Doping at the thermionic-to-tunnelling crossover

1. Premises and conventions

SI units are used. q > 0 is the elementary charge, k is Boltzmann's constant and T is the temperature. The metal fills x < 0 and the n-type semiconductor fills x > 0. Energies are measured from the conduction-band edge in the neutral bulk, and the equilibrium Fermi level lies at −ξ. The barrier height Φ is the energy of the band edge at the interface above the Fermi level.

P1. The contact is planar. The donors are fully ionised and have uniform density N. The permittivity is ε = ε_r ε₀.

P2. The conduction band has g equivalent, isotropic, parabolic valleys of mass m, each with two spin states. Neither m nor ε depends on N or T.

P3. Depletion approximation: the charge density is qN for 0 < x < W and zero for x > W. No image force acts. The band bending E_b = Φ + (−ξ) is positive.

P4. Electrons cross elastically between two reservoirs at temperature T and keep their wave vector parallel to the interface. The metal accepts each such wave vector. The transmission probability D is the WKB exponential below the barrier top and 1 above it.

P5. For the closed forms of sections 5 to 7 the barrier is high. The energies that carry the current lie many kT above the Fermi level, and the current peak is narrow compared with its distance from the band edge and from the barrier top.

By P1 and P2, neutrality of the bulk fixes ξ through

N = N_c F(−ξ/kT),  N_c = 2g [m kT/(2πħ²)]^(3/2),  (1)

where F(z) = (2/√π) ∫₀^∞ √t dt/[1 + exp(t − z)] is the Fermi–Dirac integral of order 1/2.

2. The barrier

Let U(x) be the band edge, equal to −q times the electrostatic potential. Poisson's equation with P3 reads U″ = q²N/ε. The potential and the field vanish at the edge of the neutral bulk, so U(W) = U′(W) = 0. Two integrations give

U(x) = q²N (W − x)²/(2ε).

The condition U(0) = E_b fixes the width:

W = √[2εE_b/(q²N)],  U(x) = E_b (1 − x/W)².  (2)

3. Transmission and the energy E00

By P2 and P4 the kinetic energy E∥ of the parallel motion is conserved and separates off. D is then a function of the energy E of the motion along x. For 0 < E < E_b,

D(E) = exp[−(2/ħ) ∫ √(2m(U − E)) dx],

with the integral taken from x = 0 to the turning point U = E.

Put η = E/E_b and u = 1 − x/W. Then U − E = E_b (u² − η), the turning point is u = √η, and

−ln D = (2W/ħ) √(2mE_b) ∫ √(u² − η) du,  u from √η to 1.

An antiderivative of √(u² − η) is ½[u √(u² − η) − η ln(u + √(u² − η))]. Between the limits it gives y(η)/2, where

y(η) = √(1 − η) − η ln[(1 + √(1 − η))/√η].  (3)

This function runs from y = 1 at η = 0 to y = 0 at η = 1. By (2), the factor that multiplies y is

(W/ħ) √(2mE_b) = [2E_b/(qħ)] √(mε/N).

It is linear in E_b, because W and √(2mE_b) each supply a factor √E_b. Writing it as E_b/E00 defines an energy that contains no barrier height:

D = exp[−(E_b/E00) y(η)],  E00 = (qħ/2) √[N/(mε)].  (4)

4. The specific contact resistivity

A bias V, positive on the metal, raises the Fermi level of the semiconductor by qV relative to that of the metal. Let J be the current density, counted positive for electron flow into the metal, and define ρ_c by 1/ρ_c = dJ/dV at V = 0.

For one valley, one spin and one parallel wave vector, the velocity times the density of states per unit length moving towards the metal is 1/(2πħ). The number of parallel wave vectors per unit area in the interval dE∥ is m dE∥/(2πħ²). Multiplying these by the charge and by 2g gives

J = [g q m/(2π²ħ³)] ∫₀^∞ dE D(E) ∫₀^∞ dE∥ (f_s − f_m).

Here f_s and f_m are the Fermi functions of semiconductor and metal at the total energy E + E∥. To first order in V,

f_s − f_m = −qV f′(E + E∥),  f(E) = 1/[1 + exp((E + ξ)/kT)].

This difference vanishes at V = 0, so the change of D with bias does not enter the first order. The integral of −f′ over E∥ is f(E). Hence

1/ρ_c = G ∫₀^∞ D(E) f(E) dE,  G = g q² m/(2π²ħ³).  (5)

The part with E > E_b has D = 1 and is the thermionic conductance. Since E_b + ξ = Φ,

1/ρ_TE = G kT ln[1 + exp(−Φ/kT)],  (6)

which becomes G kT exp(−Φ/kT) for Φ ≫ kT.

5. The energy at which the current flows

Below the top, D rises with E while f falls. By P5, replace f by exp[−(E + ξ)/kT]. With r = E00/kT the integrand of (5) becomes

D f = exp(−ξ/kT) exp(−S),  S(η) = (E_b/E00) [y(η) + rη].  (7)

To find the minimum of S, put η = 1/cosh²θ. The barrier top is θ = 0 and the band edge is θ → ∞. Then √(1 − η) = tanh θ, and the argument of the logarithm in (3) is cosh θ + sinh θ = exp θ. So

y = tanh θ − θ/cosh²θ.

The derivatives are

dy/dθ = 2θ tanh θ/cosh²θ,  dη/dθ = −2 tanh θ/cosh²θ,

and their quotient is dy/dη = −θ. Therefore

dS/dη = (E_b/E00)(r − θ),  d²S/dη² = (E_b/E00) cosh²θ/(2 tanh θ).  (8)

The second derivative is positive for 0 < η < 1, so S has a single minimum, at θ = r. The current per unit energy peaks at

E_m = E_b/cosh²r.  (9)

At this point the term −r/cosh²r in y cancels rη, which leaves

S_min = (E_b/E00) tanh r = E_b/E0,  E0 = E00 coth(E00/kT).  (10)

Expand S to second order about the minimum. By (8), exp(−S) becomes a Gaussian in E with variance

σ² = 2E_b E00 tanh r/cosh²r.

By P5 its integral may be extended over all E, which gives √(2π) σ exp(−E_b/E0). The conductance through the barrier is then

1/ρ_t = G [2√(πE_b E00 tanh r)/cosh r] exp(−ξ/kT − E_b/E0),  (11)

and 1/ρ_c = 1/ρ_t + 1/ρ_TE.

6. The crossover

The two ends of the range in (7) are the two pure routes across the barrier.

Thermal activation to the top, with no tunnelling: S(1) = E_b/kT.

Tunnelling at the band edge, with no activation: S(0) = E_b/E00.

Their ratio is S(1)/S(0) = r. For r < 1 the thermionic route has the smaller exponent, and for r > 1 the tunnelling route has. Define the crossover by equal exponents. E_b cancels, and the condition is

E00 = kT.

Equation (10) marks the same point. As a function of r, E0 = kT r coth r tends to kT for r → 0 and approaches E00 for r → ∞. These two asymptotes meet at r = 1.

Insert E00 from (4) and square: q²ħ²N/(4mε) = (kT)². The crossover doping under P1 to P5 is

N_x = 4mε(kT)²/(q²ħ²).  (12)

7. Consequences

(a) N_x is proportional to T², since m and ε are constant by P2. It is also proportional to m and to ε. A larger mass or permittivity raises the tunnelling exponent, and more donors are needed to narrow the barrier in compensation.

(b) N_x contains neither Φ nor ξ nor g. Both competing exponents are proportional to E_b, so a change of barrier height rescales them together and leaves their ratio fixed.

(c) Equations (4) and (12) give r = √(N/N_x). The relative height of the current peak, E_m/E_b = 1/cosh²√(N/N_x), is thus a function of N/N_x alone, and it falls continuously as N rises. At N = N_x,

E_m/E_b = 1/cosh²1 = 0.420,  E0/kT = coth 1 = 1.31.

(d) Any other criterion that fixes E_m/E_b fixes r, and so multiplies (12) by the pure number r². A peak at half the band bending, for example, requires cosh²r = 2, which gives N = 0.777 N_x. Properties (a) and (b) hold for each such criterion.

(e) Equal exponents do not mean equal currents. Divide (11) by the form of (6) for Φ ≫ kT, set r = 1 and write b = E_b/kT:

ρ_TE/ρ_t = [2√(πb tanh 1)/cosh 1] exp[b(1 − tanh 1)].  (13)

Since tanh 1 < 1, this ratio grows with b. The combined route, activation to E_m followed by tunnelling, has a smaller exponent than either pure route.

The exponents of the two pure routes cross at N = N_x, where that of the combined route lies below both by the factor tanh 1 = 0.762. The figure shows S(1), S(0) and S_min against N/N_x at fixed T, in units of E_b/kT, in which they equal 1, 1/r and (tanh r)/r for every barrier height. S_min approaches the thermionic exponent at low doping and the tunnelling exponent at high doping, although in these limits the current peak nears the barrier top or the band edge and P5 ceases to hold.

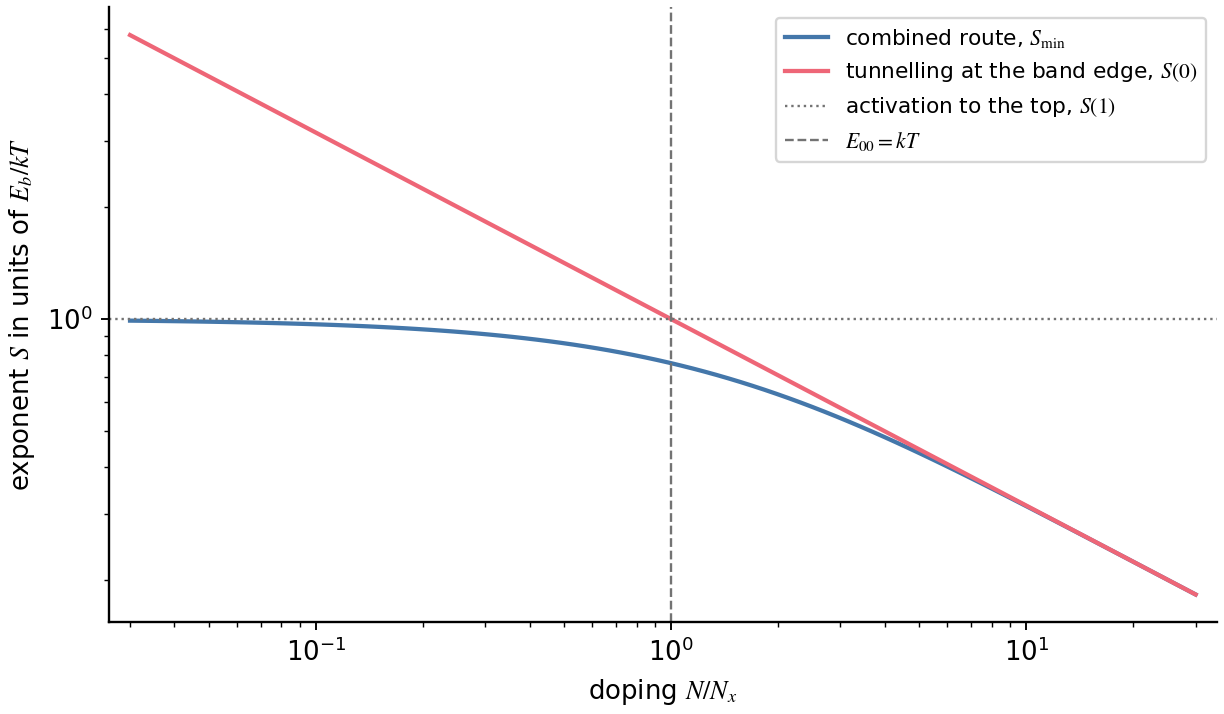

8. Illustration: an n-Si contact at 300 K

Take ε_r = 11.7, the compiled static dielectric constant of Si (Ioffe Institute). The band is a model with an assumed mass m = 0.3 m_e, where m_e is the free-electron mass, and an assumed number of valleys g = 6. Two barrier heights are assumed, Φ = 0.6 eV and Φ = 0.8 eV. The results rest on these parameters and are the model's.

With kT = 25.9 meV, equation (12) gives

N_x = 6.8 × 10¹⁸ cm⁻³.

At this doping, (1) gives N_c = 2.47 × 10¹⁹ cm⁻³ and ξ = 30.9 meV, and (10) gives E0 = 33.9 meV. These values hold for both barriers. The remaining quantities are listed for the lower barrier first and the higher barrier second.

Band bending E_b: 0.569 eV and 0.769 eV.
Depletion width W, from (2): 10.4 nm and 12.1 nm.
Peak energy E_m, from (9): 0.239 eV and 0.323 eV.
Peak width σ: 0.0970 eV and 0.113 eV.
Height of the peak above the Fermi level, (E_m + ξ)/kT: 10.4 and 13.7.
Ratio ρ_TE/ρ_t, from (13): 1800 and 1.3 × 10⁴.
ρ_c from (6) and (11): 0.00890 Ω cm² and 2.78 Ω cm².
ρ_c by numerical integration of (5): 0.00913 Ω cm² and 2.82 Ω cm².

The numerical integration keeps the full Fermi function and does not use P5. The closed form agrees with it to within 5 percent for both barriers. The maximum of its integrand lies at E/E_b = 0.420 for the lower barrier and at 0.420 for the higher, in agreement with (c). Raising the barrier thus multiplies ρ_c at N_x by 310, while the crossover doping stays at 6.8 × 10¹⁸ cm⁻³.